# Gain of a multiplication register and its clock-voltage sensitivity

## Problem

A silicon image sensor sends each signal packet through a multiplication register before the output amplifier. The register has $S$ identical stages. In each stage the electrons cross a high-field region set up by a clocked gate, where they can create further electrons by impact ionisation. The following premises define the model.

1. Every electron that enters a stage also leaves it. In that stage it creates one extra electron with probability $p$ and none with probability $1-p$, where $0<p<1$. An extra electron takes part in multiplication from the next stage on.
2. The probability $p$ is the same in all stages and does not depend on the number of electrons in the packet. Holes create no electrons, and no electrons enter from other sources.
3. All multiplication gates share one clock. Its high level $V$ is measured from a fixed reference potential, and the temperature and all other gate potentials are held constant. On the voltage interval considered,
$$p(V)=p_r\,e^{(V-V_r)/V_0},\qquad V_0>0,$$
where $p_r$ is the probability at the reference level $V_r$ and $V_0$ is a constant voltage.

The gain $G$ is the mean number of output electrons divided by the number of input electrons. The clock-voltage sensitivity is $K=d\ln G/dV$, with $\ln$ the natural logarithm. For a small change $dV$, the relative change of gain is therefore $dG/G=K\,dV$.

**(a)** Derive $G$ as a function of $S$ and $p$.

**(b)** Derive $K$, first in terms of $p$ and then in terms of $G$.

**(c)** Compare $K$ with the simple expression $\ln G/V_0$ and bound the difference.

**(d)** Find how the gain responds when the stages have slightly different clock levels.

**(e)** Find the clock-voltage steps that keep the gain within a fraction $\eta$ of its set value.

**(f)** Evaluate the results for a register of 591 stages at gain 1000.

## Solution

### (a) Mean gain

Let $N_s$ be the number of electrons that leave stage $s$, and let $N_0=n$ be the fixed number that enters the register. Suppose that $N_{s-1}=m$ electrons enter stage $s$. Number them $i=1,\dots,m$, and let $X_i$ be the number of extra electrons created by electron $i$. By premise 1, $X_i$ is 1 with probability $p$ and 0 with probability $1-p$, so its mean is

$$E[X_i]=1\cdot p+0\cdot(1-p)=p .$$

The packet that leaves the stage consists of the $m$ original electrons and the extra ones:

$$N_s=m+\sum_{i=1}^{m}X_i .$$

The mean of a sum is the sum of the means, so

$$E[N_s\mid N_{s-1}=m]=m+mp=(1+p)\,m .$$

This step does not require the $X_i$ to be independent of one another. It requires each of them to have mean $p$ for every packet size $m$, which premise 2 supplies.

Now average over the possible values of $N_{s-1}$. All means are finite because a packet can at most double in a stage, so $N_s\le 2^s n$. The law of total expectation gives

$$E[N_s]=(1+p)\,E[N_{s-1}] .$$

Starting from $E[N_0]=n$ and applying this relation $S$ times gives $E[N_S]=n(1+p)^S$. Division by $n$ yields

$$\boxed{G=(1+p)^S}$$

**Check by enumeration.** Let one electron pass two stages. The first stage delivers one electron with probability $1-p$ and two with probability $p$. If two electrons enter the second stage, take their ionisation events as independent for this check. The probabilities $P_j$ of finding $j$ electrons at the end are then

$$\begin{aligned}
P_1&=(1-p)^2,\\
P_2&=(1-p)p+p(1-p)^2,\\
P_3&=2p^2(1-p),\\
P_4&=p^3 .
\end{aligned}$$

The mean is

$$P_1+2P_2+3P_3+4P_4=1+2p+p^2=(1+p)^2,$$

which agrees with the general formula for $S=2$.

### (b) Sensitivity to the common clock level

The logarithm of the gain is

$$\ln G=S\ln(1+p).$$

The number of stages is fixed, so $V$ acts through $p$ alone. The chain rule gives

$$K=\frac{d\ln G}{dV}=\frac{S}{1+p}\,\frac{dp}{dV}.$$

Differentiating the exponential law of premise 3 gives

$$\frac{dp}{dV}=\frac{p_r}{V_0}\,e^{(V-V_r)/V_0}=\frac{p}{V_0}.$$

Substitution yields

$$\boxed{K=\frac{S\,p}{(1+p)\,V_0}}$$

To express $K$ through the gain, invert the result of part (a). Since $1+p$ is positive,

$$1+p=G^{1/S},\qquad p=G^{1/S}-1 .$$

Hence

$$\frac{p}{1+p}=1-\frac{1}{1+p}=1-G^{-1/S},$$

and therefore

$$\boxed{K=\frac{S}{V_0}\left(1-G^{-1/S}\right)}$$

The constants $p_r$ and $V_r$ have dropped out. Once $G$ and $S$ are known, $V_0$ is the one remaining parameter that determines the sensitivity.

**Check by the inverse function.** Solving premise 3 for the clock level that produces a gain $G$ gives

$$V=V_r+V_0\ln\frac{G^{1/S}-1}{p_r}.$$

Because $d/d\ln G=G\,d/dG$, and because $G\,d(G^{1/S})/dG=G^{1/S}/S$,

$$\frac{dV}{d\ln G}=\frac{V_0}{S}\,\frac{G^{1/S}}{G^{1/S}-1}
=\frac{V_0}{S\left(1-G^{-1/S}\right)}=\frac1K .$$

The derivative of the inverse function is the reciprocal of $K$, as required.

### (c) Comparison with $\ln G/V_0$

Define the mean logarithmic gain per stage,

$$u=\frac{\ln G}{S}=\ln(1+p)>0 .$$

Then $G^{-1/S}=e^{-u}$ and $S=\ln G/u$. The second form of $K$ becomes

$$K=\frac{\ln G}{V_0}\,r(u),\qquad r(u)=\frac{1-e^{-u}}{u}.$$

The factor $r$ contains the whole difference between $K$ and the simple expression. To bound it, write the numerator as an integral:

$$1-e^{-u}=\int_0^u e^{-t}\,dt .$$

For $t>0$ the integrand satisfies $1-t<e^{-t}<1$. The upper bound holds because the exponent is negative. The lower bound holds because the function $e^{-t}-1+t$ vanishes at $t=0$ and has the positive derivative $1-e^{-t}$ for $t>0$. Integrating the bounds from 0 to $u$ gives

$$u-\frac{u^2}{2}<1-e^{-u}<u .$$

Division by the positive number $u$ gives $1-u/2<r<1$, or

$$\boxed{\frac{\ln G}{V_0}\left(1-\frac{\ln G}{2S}\right)<K<\frac{\ln G}{V_0}}$$

The simple expression is thus an upper bound on the sensitivity. The true value lies below it by a fraction $1-r$, which is smaller than $\ln G/(2S)$.

When $p\to0$, $u=\ln(1+p)\to0$, and the two bounds force $r\to1$. This proves that $K$ approaches $\ln G/V_0$ for small ionisation probability, in the sense that their ratio tends to 1.

The dependence on the number of stages at fixed gain follows from the derivative

$$\frac{dr}{du}=\frac{(1+u)e^{-u}-1}{u^2}.$$

It is negative, because $e^u>1+u$ for $u>0$. At fixed $G$ and $V_0$, adding stages lowers $u$ and so raises $K$. The increase is bounded, since $K$ stays below $\ln G/V_0$ for every $S$.

The sensitivity $K$ is compared with the simple expression $\ln G/V_0$ and with the lower bound derived above, all multiplied by $V_0$ and plotted against the number of stages at the fixed gain $G=$ 1000. With few stages $K$ lies clearly below the simple expression. As $S$ grows, $K$ and its lower bound both rise towards that expression, and the three curves draw together.

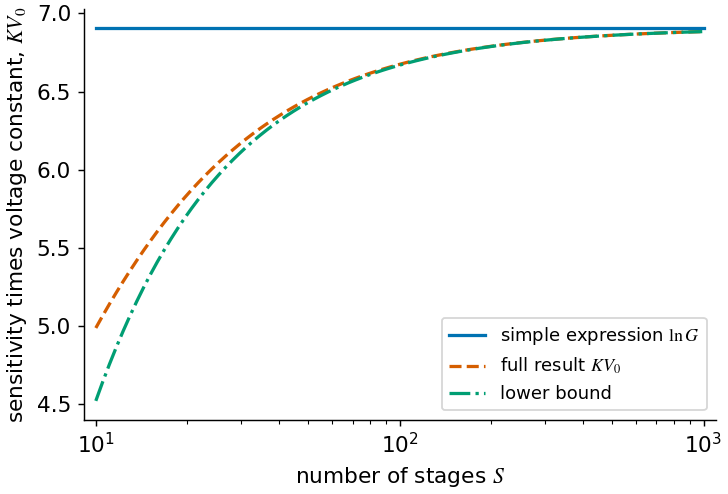

### (d) Unequal clock levels

Let stage $s$ have the clock level $V+\delta_s$ instead of $V$. Its ionisation probability is then $p_s=p\,e^{\delta_s/V_0}$. The argument of part (a) still applies stage by stage, with the factor $1+p_s$ in stage $s$. The gain is a product, and its logarithm is a sum:

$$\ln G=\sum_{s=1}^{S}\ln\left(1+p\,e^{\delta_s/V_0}\right).$$

The derivative of one term with respect to its own offset, taken at zero offset, is

$$\left.\frac{\partial\ln G}{\partial\delta_s}\right|_{0}=\frac{p}{(1+p)V_0}=\frac{K}{S}.$$

To first order in the offsets, the change of $\ln G$ is therefore

$$\Delta\ln G=\frac{K}{S}\sum_{s=1}^{S}\delta_s=K\,\bar\delta,\qquad \bar\delta=\frac1S\sum_{s=1}^{S}\delta_s .$$

To this order the gain responds to the average offset $\bar\delta$. Offsets that average to zero leave it unchanged. A common offset $\delta_s=\delta$ gives $\Delta\ln G=K\delta$, which recovers part (b) and shows the origin of the factor $S$: the shared clock adds up $S$ equal contributions.

### (e) Finite steps and gain tolerance

Return to equal clock levels and change the common level from $V$ to $V+\delta$. The probability changes from $p$ to $p\,e^{\delta/V_0}$, which must remain below 1. The gain ratio is

$$\frac{G(V+\delta)}{G(V)}=\left(\frac{1+p\,e^{\delta/V_0}}{1+p}\right)^{S}.$$

Let the gain be required to stay between $(1-\eta)G$ and $(1+\eta)G$, with $0<\eta<1$ and $(1-\eta)G>1$. Since $K>0$, the gain rises with $V$, so each limit corresponds to one step. Denote the upward step by $\delta_+>0$ and the size of the downward step by $\delta_->0$. The inverse function of part (b), evaluated at the limit and at the set gain, gives

$$\boxed{\delta_+=V_0\ln\frac{[(1+\eta)G]^{1/S}-1}{G^{1/S}-1},\qquad
\delta_-=V_0\ln\frac{G^{1/S}-1}{[(1-\eta)G]^{1/S}-1}}$$

The linear estimate of both steps is $\eta/K$. The curvature of $\ln G$ shows on which side of it each step lies. Differentiating $K$ once more gives

$$\frac{d^2\ln G}{dV^2}=\frac{S}{V_0}\,\frac{1}{(1+p)^2}\,\frac{dp}{dV}=\frac{S\,p}{(1+p)^2V_0^2}>0 .$$

So $\ln G$ is strictly convex in $V$ and lies above its tangent:

$$\ln\frac{G(V+\delta)}{G(V)}>K\delta\qquad(\delta\ne0).$$

Two cases follow, in which the inequality $\ln x<x-1$, valid for positive $x\ne1$, is used.

- **Upward step.** With $\delta=\delta_+$ the left side is $\ln(1+\eta)$. Hence $K\delta_+<\ln(1+\eta)<\eta$.
- **Downward step.** With $\delta=-\delta_-$ the left side is $\ln(1-\eta)$. Hence $K\delta_->-\ln(1-\eta)>\eta$.

Together,

$$\delta_+<\frac{\eta}{K}<\delta_- .$$

For a clock error that can have either sign, the upward step sets the limit. The gain stays within the tolerance for all errors of size up to $\delta_+$, and the linear estimate $\eta/K$ is too generous for this purpose.

### (f) Numerical illustration

The register has $S=$ 591 stages and is set to $G=$ 1000. The voltage constant is an assumed model parameter, $V_0=$ 3 V, and the required gain tolerance is $\eta=$ 0.01. The voltages and sensitivities below are results of this model.

**Ionisation probability.** From part (b),

$$p=G^{1/S}-1,$$

which gives $p=$ 0.01176. A small probability per stage produces the full gain because the factor $1+p$ is applied 591 times.

**Sensitivity.** The dimensionless product is $KV_0=S(1-G^{-1/S})=$ 6.868. Division by $V_0$ gives

$K=$ 2.289 V$^{-1}$.

**Simple expression.** The logarithm of the gain is $\ln G=$ 6.908, so $\ln G/V_0=$ 2.303 V$^{-1}$. The sensitivity $K$ lies below this value by 0.582 %. The bound of part (c) for this difference is $\ln G/(2S)$, or 0.584 %, and it is satisfied.

**Clock tolerance.** The formulas of part (e) give

- an upward limit $\delta_+=$ 4.344 mV,
- a linear estimate $\eta/K=$ 4.368 mV,
- a downward limit $\delta_-=$ 4.394 mV.

The three values stand in the order derived in part (e). To hold the gain of 1000 within the fraction 0.01 of its set value, the common clock level of this model register must therefore be kept within 4.34 mV of its set level.